# Crossover current between a p-i-n and a Schottky diode

## Problem

A p-i-n diode and a Schottky diode of equal area are made in 4H-SiC and carry the same forward current density $J$ at 450 K. Both have the same n-type drift layer, of thickness $W$ and donor density $N_D$, and a breakdown voltage $BV$ of 15 kV. The layer is of the ideal non-punch-through kind: at breakdown the field falls linearly from the critical field $E_c$ at the blocking junction to zero exactly at the far edge.

| Quantity | Value | Origin |
|---|---|---|
| band gap $E_g$ | 3.26 eV | compiled value, Deguchi 2016, temperature not stated; taken here as the gap at 450 K |
| relative permittivity $\varepsilon_r$ | 10 | assumed |
| critical field $E_c$ | 2 × 10⁶ V/cm | assumed |
| electron mobility $\mu_n$ | 400 cm²/(V s) | assumed |
| hole mobility $\mu_p$ | 60 cm²/(V s) | assumed |
| plasma lifetime $\tau$ | 10⁻⁵ s | assumed |
| $N_b=\sqrt{N_cN_v}$, mean effective density of states | 4 × 10¹⁹ cm⁻³ | assumed |
| Schottky knee $V_S$ | 0.8 V | assumed |

Find

- (a) the specific resistance $R$ of the unmodulated drift layer;
- (b) the p-i-n drop at 10 A/cm²;
- (c) the current density above which the p-i-n diode has the lower drop;
- (d) the better diode at 2 A/cm² and at 20 A/cm².

**Conventions and premises.** $q>0$ is the elementary charge, $\varepsilon=\varepsilon_r\varepsilon_0$ and $\phi_T=kT/q$. Donors are fully ionised, mobilities are constant, and substrates and contacts have no resistance. $BV$ is the whole potential difference across the drift layer at breakdown. The numerical results belong to this model.

## Solution, as comments on the steps

**1. Where the factor 4 comes from.** The area under the triangular field is $BV=E_cW/2$, and Gauss's law gives its slope, $E_c/W=qN_D/\varepsilon$. Hence

$$W=\frac{2BV}{E_c},\qquad N_D=\frac{\varepsilon E_c^2}{2q\,BV}.$$

One factor 2 sits in the thickness and another in the doping. They multiply in the resistance:

$$R=\frac{W}{q\mu_nN_D}=\frac{4BV^2}{\varepsilon\mu_nE_c^3}.$$

Here $W$ = 150 µm and $N_D$ = 7.37 × 10¹⁴ cm⁻³. With $\varepsilon$ = 8.85 × 10⁻¹³ A s/(V cm),

R = 4 (15000 V)² / [8.85 × 10⁻¹³ A s/(V cm) × 400 cm²/(V s) × (2 × 10⁶ V/cm)³] = **0.318 Ω cm²**.

The units reduce to V cm²/A, which is Ω cm².

**2. What the inequality compares.** $V_S$ is the part of the Schottky drop that remains without the drift layer, so the full drop is $V_S+RJ$. If the p-i-n drop is a constant $V_{pin}$, the p-i-n diode wins when $V_{pin}<V_S+RJ$. Since $R>0$, this is

$$J>\frac{V_{pin}-V_S}{R}=\frac{\varepsilon\mu_nE_c^3\,(V_{pin}-V_S)}{4BV^2}.$$

For $V_{pin}>V_S$ the right side is a positive crossover current. For $V_{pin}<V_S$ the p-i-n diode wins at every $J\ge0$. The mobility is that of electrons in the unmodulated layer, because $R$ belongs to the Schottky diode.

**3. Why the plasma density is proportional to the current.** Let $x$ run from the p⁺ edge ($x=0$) to the n⁺ edge ($x=W$), along the forward current. Under high-level injection $p=n$, and with recombination rate $n/\tau$ and the Einstein relation $D=\phi_T\mu$,

$$J_n=q\mu_nnE+qD_nn',\qquad J_p=q\mu_pnE-qD_pn',\qquad J_n'=-J_p'=\frac{qn}{\tau}.$$

Forming $J_n'/\mu_n-J_p'/\mu_p$ removes the field:

$$n''=\frac{n}{L^2},\qquad L^2=\frac{2\phi_T\mu_n\mu_p\tau}{\mu_n+\mu_p}.$$

Take ideal end layers, which accept no minority current. Then $J_n(0)=0$ and $J_p(W)=0$. Eliminating $E$ at each edge gives $n'(0)=-J/(2qD_p)$ and $n'(W)=J/(2qD_n)$. With $u=x/W$, $\lambda=W/L$ and $b=\mu_p/\mu_n$, the solution is

$$n=JK f(u),\qquad K=\frac{L}{2qD_p\sinh\lambda},\qquad f(u)=b\cosh\lambda u+\cosh\lambda(1-u).$$

The equation is linear and $J$ is its only source, so doubling $J$ doubles $n$ everywhere. For the data, $L$ = 63.6 µm and $\lambda$ = 2.36.

**4. Why the drop across the plasma does not grow with current.** The sum $J=J_n+J_p$ gives the field

$$E=\frac{J-q(D_n-D_p)n'}{q(\mu_n+\mu_p)n}.$$

Numerator and denominator are both proportional to $J$, so $E$ is independent of $J$. Its integral over the layer is

$$V_M=\phi_T\left[\frac{2b}{1+b}\,\lambda\sinh\lambda\int_0^1\frac{du}{f(u)}+\frac{1-b}{1+b}\ln\frac{f(0)}{f(1)}\right].$$

The first term is resistive. The second arises because electrons and holes diffuse at different rates. With $\phi_T$ = 0.0388 V and an integral of 0.451, $V_M$ = 0.0883 V.

**5. How the band gap enters the terminal voltage.** The terminal voltage is the separation of the majority quasi-Fermi levels in the two end layers. Take each of these levels as flat up to the adjacent plasma edge. Then $qV_{pin}=F_n(W)-F_p(0)$, which splits into

$$qV_{pin}=[F_n(0)-F_p(0)]+[F_n(W)-F_n(0)].$$

With Boltzmann statistics and edge densities $n_1=n(0)$, $n_2=n(W)$, the first bracket is $kT\ln(n_1^2/n_i^2)$. The second is $qV_M+kT\ln(n_2/n_1)$, because the conduction band edge rises by $qV_M$. Inserting $n_i^2=N_b^2e^{-E_g/kT}$ gives

$$V_{pin}(J)=\frac{E_g}{q}-2\phi_T\ln\frac{N_b}{\sqrt{n_1n_2}}+V_M.$$

At $J_a$ = 10 A/cm² the edge densities are $n_1$ = 8.93 × 10¹⁶ cm⁻³ and $n_2$ = 2.93 × 10¹⁶ cm⁻³. Therefore

V_pin = 3.26 V − 0.517 V + 0.0883 V = **2.83 V**.

**6. What "nearly constant" means.** Both edge densities are proportional to $J$, while $V_M$ is fixed. Hence

$$V_{pin}(J)=V_{pin}(J_a)+2\phi_T\ln\frac{J}{J_a}.$$

A tenfold change of current moves the drop by $2\phi_T\ln10$ = 0.179 V. This shift has to be compared with $V_{pin}-V_S$, since that difference sets the crossover. At $J_a$ the difference is 2.03 V.

**7. At which current $V_{pin}$ should be read.** It should be read at the crossover itself, which is not yet known. Start with the value at $J_a$:

J₀ = (2.83 V − 0.8 V) / (0.318 Ω cm²) = 6.40 A/cm².

Reading $V_{pin}$ again at $J_0$ and dividing once more by $R$ gives 6.29 A/cm². The numerical root of

$$V_S+RJ=V_{pin}(J_a)+2\phi_T\ln\frac{J}{J_a}$$

is $J_\times$ = **6.28 A/cm²**. The repetition converges quickly because each step multiplies a small error by $2\phi_T/(RJ_\times)$ = 0.0389.

**8. Why there is one crossover in the range considered.** Let $g(J)=V_S+RJ-V_{pin}(J)$ be the Schottky drop minus the p-i-n drop. Its slope is $R-2\phi_T/J$, which is positive for $J>2\phi_T/R$ = 0.244 A/cm². This bound lies below 2 A/cm². So $g$ rises throughout $J\ge$ 2 A/cm² and vanishes there once, at $J_\times$: below it the Schottky diode wins, above it the p-i-n diode.

High-level injection can be checked at the lower end of this range. The function $f$ is smallest at $u$ = 0.802, where the plasma density at 2 A/cm² is 5.28 × 10¹⁵ cm⁻³. That is 7.16 times $N_D$, and the ratio grows in proportion to $J$.

**9. The two operating points.** The formulas of comments 2 and 6 give

| $J$ (A/cm²) | Schottky drop (V) | p-i-n drop (V) | Lower drop |
|---|---|---|---|
| 2 | 1.44 | 2.71 | Schottky |
| 6.28 | 2.80 | 2.80 | equal |
| 20 | 7.15 | 2.89 | p-i-n |

At equal current density the conduction loss per area is $J$ times the drop, so the same table ranks the conduction losses.

$J$ runs from 2 to 20 A/cm² in the plot of both forward drops, with the temperature fixed at 450 K and the drift layer at its 15 kV design. The Schottky drop climbs in a straight line, while the p-i-n drop is nearly flat. They cross at $J_\times$ = 6.28 A/cm², and beyond it the gap widens in favour of the p-i-n diode.

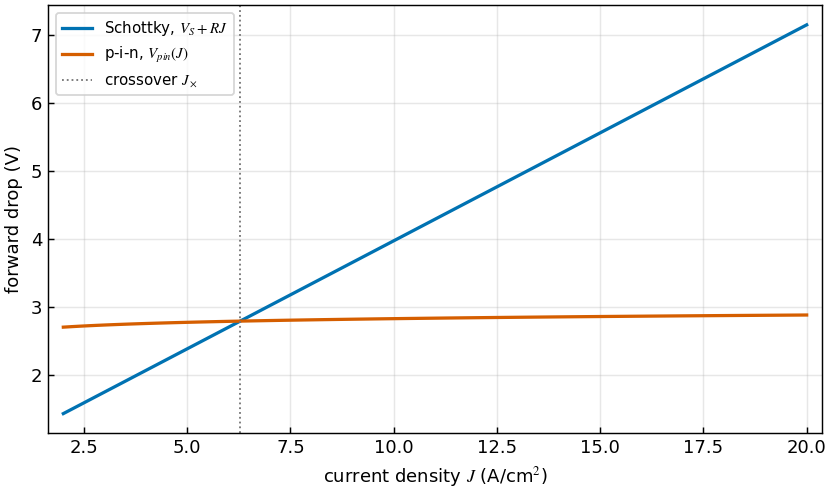

**10. What changes if the Schottky layer may punch through.** The factor 4 belongs to a field that reaches zero exactly at the far edge. Let the field there stay positive, with $E_c$ and $\mu_n$ held fixed. Then $BV=E_cW-qN_DW^2/(2\varepsilon)$, and eliminating $N_D$ gives

$$R=\frac{W^3}{2\varepsilon\mu_n(E_cW-BV)}.$$

Setting $dR/dW=0$ yields $3(E_cW-BV)=E_cW$, so $W=3BV/(2E_c)$ and

$$R_{min}=\frac{27}{8}\,\frac{BV^2}{\varepsilon\mu_nE_c^3}.$$

The factor 4 is replaced by 27/8. If the p-i-n diode is left unchanged and its drop is held at the value read at $J_a$, the threshold rises by 32/27, from 6.40 to 7.58 A/cm². A crossover current is therefore tied to the drift-layer design of the unipolar diode as well as to its voltage rating.

**Answers.** (a) $R$ = 0.318 Ω cm². (b) $V_{pin}$ = 2.83 V at 10 A/cm². (c) The p-i-n diode has the lower drop above 6.28 A/cm². (d) The Schottky diode is better at 2 A/cm², the p-i-n diode at 20 A/cm².